A thin film that pulls equally in every in-plane direction bends a round silicon wafer into a shallow bowl, with equal principal curvatures $\kappa_1=\kappa_2$. A bowl cannot be made from a flat sheet without stretching it; a cylinder can. As the film force per length $N$ grows, the wafer therefore gives up one curvature and keeps the other. The figure shows this for wafers of radius $R=100$ mm and three thicknesses $h$, calculated from plate theory with the curvature taken as uniform across the wafer and gravity left out. Beyond a fork, the upper and lower branches of one colour are the two curvatures of the same wafer, each as a share of their sum.

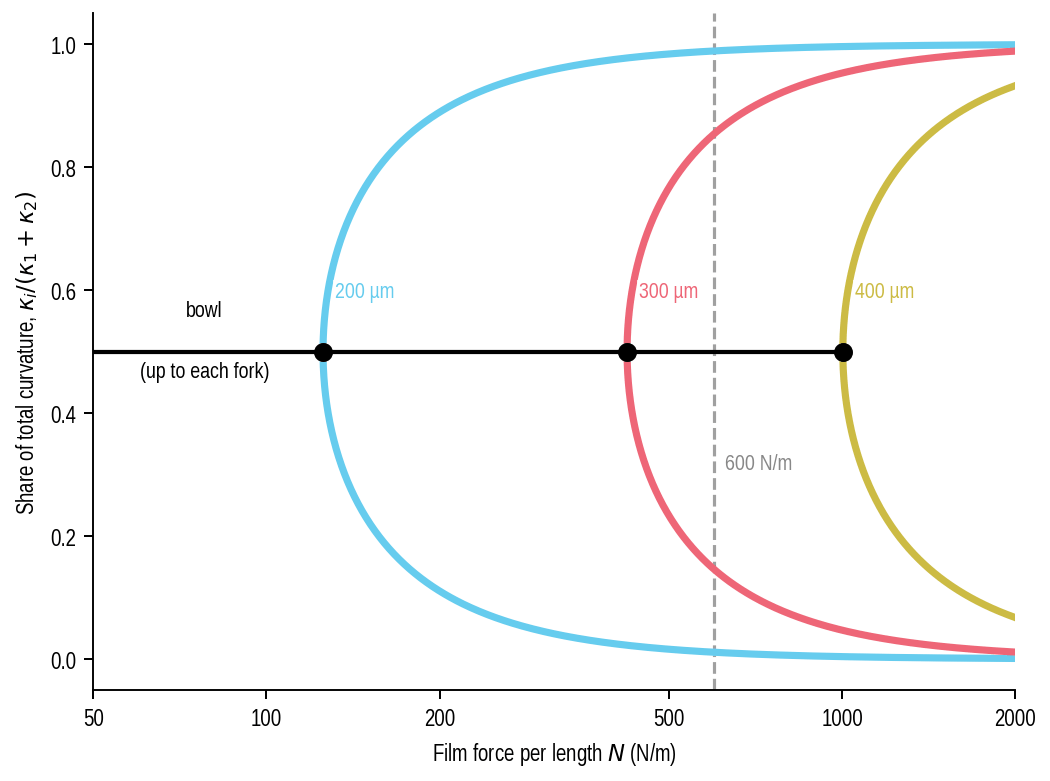

Compare the forces at the blue and yellow forks. The thickness has doubled; the force has grown by a factor that you can read from the axis, and it is close to $2^3$.

The cube comes from two competing energies. For a bowl of curvature $\kappa$, bending costs an energy per area proportional to $h^3\kappa^2$, and stretching one proportional to $hR^4\kappa^4$. They become comparable when $\kappa\propto h/R^2$, that is, when the rim has risen by a fixed multiple of the thickness. The film bends the wafer with a moment $Nh/2$, which must balance a bending moment proportional to $h^3\kappa$. So the force at the fork is

$$N_*\propto h^2\kappa\propto\frac{h^3}{R^2}.$$

Now slide the blue curve to the right in your mind until its fork lies on the red one. The curves coincide. Past the fork, the sum of the curvatures grows in proportion to $N$ while their product stays fixed, so the shares depend only on $N/N_*$. On a logarithmic axis, a change of $N_*$ is just a shift.

This lets the figure describe wafers that are not drawn in it. Take $h=300$ µm and $N=600$ N/m, the dashed line. At $R=100$ mm, its two crossings with the red curve show one curvature about six times the other. What happens at $R=150$ mm, with the same film and thickness? The threshold falls by $1.5^2=2.25$, which has the same effect on the shares as raising the force by 2.25 at the old radius. Read the red curve at $600\times2.25=1350$ N/m, a little less than halfway from the 1000 mark to the 2000 mark. The wider wafer is nearly a cylinder.

**Try it.** How thick must the 150 mm radius wafer be to remain a bowl at 600 N/m? Start from the yellow fork.

*Answer.* The equivalent force at $R=100$ mm is again 1350 N/m, and the yellow fork lies near 1000 N/m. The thickness must be at least $400\times(1.35)^{1/3}\approx440$ µm.